\section*{The nitrogen pressure that protects silicon nitride from a metal film}

A film of a metal M lies on silicon nitride under nitrogen. The metal can take silicon from the nitride, form a silicide with $z$ metal atoms per silicon atom, and set nitrogen free:
\begin{equation}
\mathrm{Si_3N_4}+3z\,\mathrm{M}=3\,\mathrm{M}_z\mathrm{Si}+2\,\mathrm{N_2}.
\label{eq:reaction}
\end{equation}
We call the contact \emph{stable} against this reaction if the unreacted state is its equilibrium state. We shall find the nitrogen pressures at which this holds, first by minimising a Gibbs energy and then by counting molecular states. At each \textbf{Predict}, write down your answer before reading on.

Both derivations start from four premises.
\begin{enumerate}
\item The temperature $T$ is uniform and fixed.
\item Nitride, metal and silicide are pure, separate phases of fixed composition. Their volumes are left out of the work terms and of the gas volume, so their molar Gibbs energies $g_{\mathrm{nit}}$, $g_{\mathrm{M}}$ and $g_{\mathrm{sil}}$ depend on $T$ alone. Interface and strain energies are left out.
\item The gas is ideal nitrogen at pressure $p$, and it passes freely to and from the place of reaction.
\item Reaction \eqref{eq:reaction} is the one transformation allowed.
\end{enumerate}
Let $g^0_{\mathrm{N_2}}$ be the molar Gibbs energy of nitrogen at the standard pressure $p^0=100$~kPa. The standard reaction Gibbs energy, products minus reactants and per mole of $\mathrm{Si_3N_4}$, is
\begin{equation}
\Delta G^0=3g_{\mathrm{sil}}+2g^0_{\mathrm{N_2}}-g_{\mathrm{nit}}-3z\,g_{\mathrm{M}}.
\label{eq:standard}
\end{equation}
The gas constant is $R=N_Ak_B$, with $N_A$ the Avogadro constant and $k_B$ the Boltzmann constant.

\section*{Route 1: minimising the Gibbs energy}

Put the sample under a piston that holds the pressure at $p$. By the second law, the equilibrium state at fixed $T$ and $p$, with expansion as the sole form of work, is the state of least Gibbs energy $G$.

Start with $a$ moles of nitride, $b$ moles of metal and $\nu_0$ moles of gas. After $\xi$ moles of nitride have reacted, the amounts of nitride, metal, silicide and gas are $a-\xi$, $b-3z\xi$, $3\xi$ and $\nu_0+2\xi$. No amount can be negative, so $\xi$ runs from zero to $\xi_{\max}=\min(a,b/3z)$.

\begin{quote}
\textbf{Predict.} Which of the four molar Gibbs energies responds to the pressure, and by what function?
\end{quote}

By premise 2 it is that of the gas, its chemical potential $\mu$. At fixed temperature $d\mu=v\,dp$, and the molar volume of an ideal gas is $v=RT/p$. Integration from the standard pressure gives
\begin{equation}
\mu=g^0_{\mathrm{N_2}}+\int_{p^0}^{p}\frac{RT}{p'}\,dp'
=g^0_{\mathrm{N_2}}+RT\ln\frac{p}{p^0}.
\label{eq:mu}
\end{equation}
The Gibbs energies of separate phases add:
\begin{equation}
G(\xi)=(a-\xi)g_{\mathrm{nit}}+(b-3z\xi)g_{\mathrm{M}}+3\xi g_{\mathrm{sil}}+(\nu_0+2\xi)\mu .
\label{eq:G}
\end{equation}

\begin{quote}
\textbf{Predict.} Does $G(\xi)$ have a minimum part of the way along the reaction?
\end{quote}

It has no isolated minimum inside the interval. None of the four molar quantities in \eqref{eq:G} depends on $\xi$, so $G$ is a straight line. Collecting the terms in $\xi$ and using \eqref{eq:standard} and \eqref{eq:mu}, we find
\begin{equation}
G(\xi)=G(0)+\xi\,\Delta G,\qquad
\Delta G=\Delta G^0+2RT\ln\frac{p}{p^0}.
\label{eq:slope}
\end{equation}
If $\Delta G>0$, the lowest point is $\xi=0$ and the contact is stable. If $\Delta G<0$, the lowest point is $\xi_{\max}$, where the metal or the nitride is used up. If $\Delta G=0$, every $\xi$ has the same Gibbs energy and the three solids coexist with the gas.

\begin{quote}
\textbf{Predict.} Solve $\Delta G>0$ for the pressure. Is the result an upper or a lower bound?
\end{quote}

Dividing by the positive quantity $2RT$ gives $\ln(p/p^0)>-\Delta G^0/(2RT)$. The exponential is an increasing function, so the bound is a lower one:
\begin{equation}
\boxed{\;\frac{p}{p^0}>\frac{p^*}{p^0}=\exp\left(-\frac{\Delta G^0}{2RT}\right).\;}
\label{eq:result}
\end{equation}
The 2 in the exponent counts the nitrogen molecules released per formula unit of nitride. In terms of the threshold $p^*$, the slope is $\Delta G=2RT\ln(p/p^*)$. Lowering $p$ through $p^*$ therefore turns a compatible pair of solids into a reacting pair, although $g_{\mathrm{nit}}$, $g_{\mathrm{M}}$ and $g_{\mathrm{sil}}$ keep their values.

\section*{Route 2: counting states}

Now set aside the piston and the minimum principle. Enclose the sample in a rigid vessel with gas volume $V$, in contact with a heat bath. It starts with $A$ formula units of nitride, $B$ metal atoms and $N_0$ nitrogen molecules. Take $3z$ to be a whole number, and call one molecular occurrence of \eqref{eq:reaction} a step. The number of steps taken, $n$, runs from zero to the largest number $L$ that the supply of solids permits.

In the canonical ensemble, the probability $P_n$ of finding $n$ steps taken is proportional to the partition function $Z_n$ of all states with that composition. We give a pure solid of $m$ formula units the partition function $q^m$, with one function $q(T)$ for each solid. An ideal gas of $N$ identical molecules has the partition function $(\zeta V)^N/N!$, where $\zeta(T)$ is the partition function of one molecule per unit volume, internal states included. All energies are measured from the separated atoms at rest, so the $q$ and $\zeta$ contain the binding energies. Multiplying the factors of the four phases gives
\begin{equation}
Z_n=q_{\mathrm{nit}}^{\,A-n}\;q_{\mathrm{M}}^{\,B-3zn}\;q_{\mathrm{sil}}^{\,3n}\;
\frac{(\zeta V)^{N_0+2n}}{(N_0+2n)!}.
\label{eq:Zn}
\end{equation}

\begin{quote}
\textbf{Predict.} Form $Z_{n+1}/Z_n$. Which factor remembers how much nitrogen is already present?
\end{quote}

The factorial does, since each power changes by a constant factor:
\begin{equation}
\frac{Z_{n+1}}{Z_n}=\frac{Q\,(\zeta V)^2}{(N_0+2n+1)(N_0+2n+2)},\qquad
Q=\frac{q_{\mathrm{sil}}^3}{q_{\mathrm{nit}}\,q_{\mathrm{M}}^{3z}}.
\label{eq:ratio}
\end{equation}
The initial pressure is $p=k_BT\,\partial\ln Z_0/\partial V=N_0k_BT/V$. Make the gas a reservoir by letting $N_0$ and $V$ grow without bound at fixed $p$ and $L$. Each bracket in the denominator, divided by $V$, tends to $p/k_BT$, and the ratio becomes independent of $n$:
\begin{equation}
\frac{Z_{n+1}}{Z_n}\to r=\left(\frac{p_s}{p}\right)^2,\qquad
p_s=\zeta k_BT\sqrt{Q}.
\label{eq:r}
\end{equation}
Thus $P_n$ is proportional to $r^n$. For $r\neq1$ the normalising sum is the geometric series $S=(1-r^{L+1})/(1-r)$, and the mean number of steps is
\begin{equation}
\langle n\rangle=r\frac{d\ln S}{dr}
=\frac{r}{1-r}-\frac{(L+1)\,r^{L+1}}{1-r^{L+1}}.
\label{eq:mean}
\end{equation}

\begin{quote}
\textbf{Predict.} What becomes of the reacted fraction $\langle n\rangle/L$ in a large sample, for $r<1$ and for $r>1$?
\end{quote}

For $r<1$ the last term of \eqref{eq:mean} vanishes as $L$ grows. The mean tends to $r/(1-r)$, which does not grow with the sample, so the fraction tends to zero. For $r>1$ the last term, with its sign, approaches $L+1$. Then $L-\langle n\rangle$ tends to $1/(r-1)$ and the fraction tends to one. At $r=1$ all values of $n$ are equally probable and the fraction is $1/2$.

For a sample with $L=200$, equation \eqref{eq:mean} gives a reacted fraction of 0.0488 at $p=1.05\,p_s$ and of 0.954 at $p=0.95\,p_s$. In the limit of large $L$ the change is a jump, and the contact is stable for $r<1$, that is, for $p>p_s$.

\begin{quote}
\textbf{Predict.} The pressure $p_s$ is made of partition functions. What is needed to express it through $\Delta G^0$?
\end{quote}

We need the Gibbs energy of each phase, which follows from its Helmholtz energy $F=-k_BT\ln Z$ and from $G=F+pV$. For a solid the volume term is dropped, so $g=-RT\ln q$. For the gas, Stirling's formula for large $N$ gives $F=-Nk_BT[\ln(\zeta V/N)+1]$. Adding $pV=Nk_BT$ cancels the second term, and at the standard pressure one mole has
\begin{equation}
g^0_{\mathrm{N_2}}=-RT\ln\frac{\zeta k_BT}{p^0}.
\end{equation}
Insert these four expressions in the definition \eqref{eq:standard}:
\begin{equation}
\Delta G^0=-RT\ln\left[Q\left(\frac{\zeta k_BT}{p^0}\right)^2\right]
=-2RT\ln\frac{p_s}{p^0}.
\end{equation}
Hence $p_s=p^0\exp[-\Delta G^0/(2RT)]=p^*$, and the condition $p>p_s$ is again \eqref{eq:result}. Comparison with \eqref{eq:slope} shows that the weight of one step is $r=\exp(-\Delta G/RT)$.

\section*{What each route assumes}

\textbf{Route 1} uses the second law as a minimum principle, the additivity of the Gibbs energies of the phases, and the equation of state $pv=RT$. It treats $\xi$ as continuous and holds the pressure fixed with a piston. It needs no molecular model, because the logarithm comes from integrating the molar volume.

\textbf{Route 2} uses the canonical distribution, a partition function that factorises into phases, the form $q^m$ for each solid, and the classical factor $1/N!$ for identical molecules. The pressure dependence comes from that factorial. Two limits are taken in order: an unbounded gas reservoir makes $r$ constant, and a large sample then makes the threshold sharp. If $3z$ is a fraction with denominator $j$, take $j$ occurrences of the reaction as one step; its weight $r^j$ passes through one at the same pressure.

\begin{quote}
\textbf{Predict.} Suppose that $L$ distinguishable sites could react independently, each with weight $r$. Would the threshold survive?
\end{quote}

It would not. The weight of $n$ steps would be $\binom{L}{n}r^n$, the sum would be $(1+r)^L$, and the reacted fraction would be $r/(1+r)$, a smooth function for any $L$. The jump thus rests on the premise of separate pure phases, which appears as the straight line in \eqref{eq:slope} and as the absence of a mixing factor in \eqref{eq:Zn}.

How sharp is the threshold in a finite sample? The figure shows the reacted fraction against $p/p^*$, with $r=(p^*/p)^2$, from \eqref{eq:mean} for pure phases with $L=5$, $L=20$ and $L=200$, and from $r/(1+r)$ for independent sites. All four curves pass through $1/2$ at $p^*$, but those of the pure phases steepen towards a jump as $L$ grows, while independent sites keep the same gradual curve at every size.

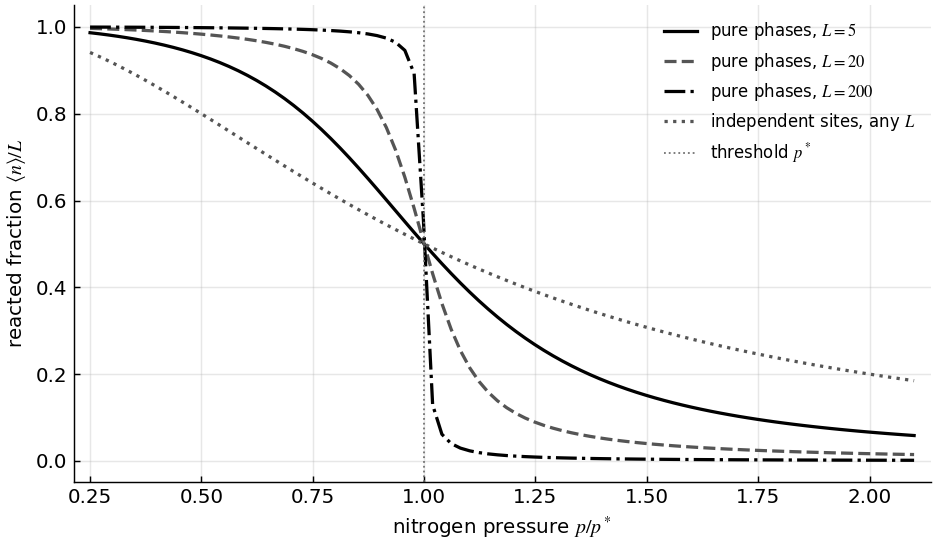

\textbf{Both routes} compare equilibrium states, so neither gives a reaction rate. Both test one reaction. If premise 4 is lifted to admit other silicides or a metal nitride, each new reaction adds its own inequality, and \eqref{eq:result} remains a necessary condition for stability.

\section*{Applying the condition}

For platinum forming $\mathrm{Pt_2Si}$ we have $z=2$, and the reaction reads
\begin{equation}
\mathrm{Si_3N_4}+6\,\mathrm{Pt}=3\,\mathrm{Pt_2Si}+2\,\mathrm{N_2}.
\end{equation}
We treat a model contact of this stoichiometry at $T=1000$~K. Its Gibbs energies are assumed, so the numbers that follow are the model's and are not data for platinum.

With $g_{\mathrm{Si}}$ the molar Gibbs energy of solid silicon, define the formation energies $\Delta_fG_{\mathrm{nit}}=g_{\mathrm{nit}}-3g_{\mathrm{Si}}-2g^0_{\mathrm{N_2}}$ and $\Delta_fG_{\mathrm{sil}}=g_{\mathrm{sil}}-zg_{\mathrm{M}}-g_{\mathrm{Si}}$. The silicon terms cancel in the combination
\begin{equation}
\Delta G^0=3\Delta_fG_{\mathrm{sil}}-\Delta_fG_{\mathrm{nit}}.
\label{eq:formation}
\end{equation}
Assume $\Delta_fG_{\mathrm{nit}}=-400$~kJ/mol and $\Delta_fG_{\mathrm{sil}}=-120$~kJ/mol, each per mole of formula units. Then $\Delta G^0=40$~kJ/mol.

\begin{quote}
\textbf{Predict.} This standard value is positive. Is the contact stable at 100~kPa of nitrogen? Is it stable at 1~kPa?
\end{quote}

Equation \eqref{eq:result} gives $p^*=9.02$~kPa. At the higher pressure $\Delta G=40$~kJ/mol and the contact is stable. At the lower pressure $\Delta G=-36.6$~kJ/mol and equilibrium lies at the silicide. A positive $\Delta G^0$ places the threshold below $p^0$, but the threshold remains above zero.

\begin{quote}
\textbf{Predict.} Would the nitride decompose at the lower pressure without the metal?
\end{quote}

For $\mathrm{Si_3N_4}=3\,\mathrm{Si}+2\,\mathrm{N_2}$ the same derivations apply with $\Delta G^0$ replaced by $-\Delta_fG_{\mathrm{nit}}$. The decomposition pressure $p_d$ therefore obeys
\begin{equation}
\frac{p_d}{p^0}=\exp\left(\frac{\Delta_fG_{\mathrm{nit}}}{2RT}\right),\qquad
\frac{p^*}{p_d}=\exp\left(-\frac{3\Delta_fG_{\mathrm{sil}}}{2RT}\right).
\label{eq:bare}
\end{equation}
In the model $\log_{10}(p_d/p^0)=-10.45$, so the bare nitride is stable at both pressures. The metal raises the required pressure by 9.4 powers of ten. By \eqref{eq:bare}, each further lowering of $\Delta_fG_{\mathrm{sil}}$ by $\frac{2}{3}RT\ln10=12.8$~kJ/mol multiplies $p^*$ by ten. A second model silicide, with an assumed $\Delta_fG_{\mathrm{sil}}=-150$~kJ/mol, has $p^*/p^0=20.2$, and nitrogen at the standard pressure does not protect that contact.

\begin{quote}
\textbf{Predict.} Seal the first model contact in an evacuated vessel. Does the reaction use up the film?
\end{quote}

Now the released gas raises the pressure, so we return to \eqref{eq:Zn} with $N_0=0$. The weights are $Z_n/Z_0=x^{2n}/(2n)!$, where $x=\zeta V\sqrt{Q}=p^*V/k_BT$. With an unlimited supply of solids they sum to $\cosh x$, and
\begin{equation}
\langle 2n\rangle=x\frac{d\ln\cosh x}{dx}=x\tanh x,\qquad
\langle p\rangle=\frac{\langle 2n\rangle k_BT}{V}=p^*\tanh x .
\end{equation}
For $x\gg1$ the pressure settles at $p^*$, after $p^*V/(2RT)$ moles of nitride have reacted. A gas gap of height $H$ above a film of the same area therefore consumes a nitride thickness
\begin{equation}
d=\frac{v_{\mathrm{nit}}\,p^*H}{2RT},
\end{equation}
where $v_{\mathrm{nit}}$ is the molar volume of the nitride. With $H=1$~mm and an assumed $v_{\mathrm{nit}}=40$~cm$^3$/mol, the model gives $d=21.7$~nm. If the nitride is thicker than this and the metal is not used up first, the reaction stops with all three solids present, under the nitrogen pressure $p^*$ that it has produced.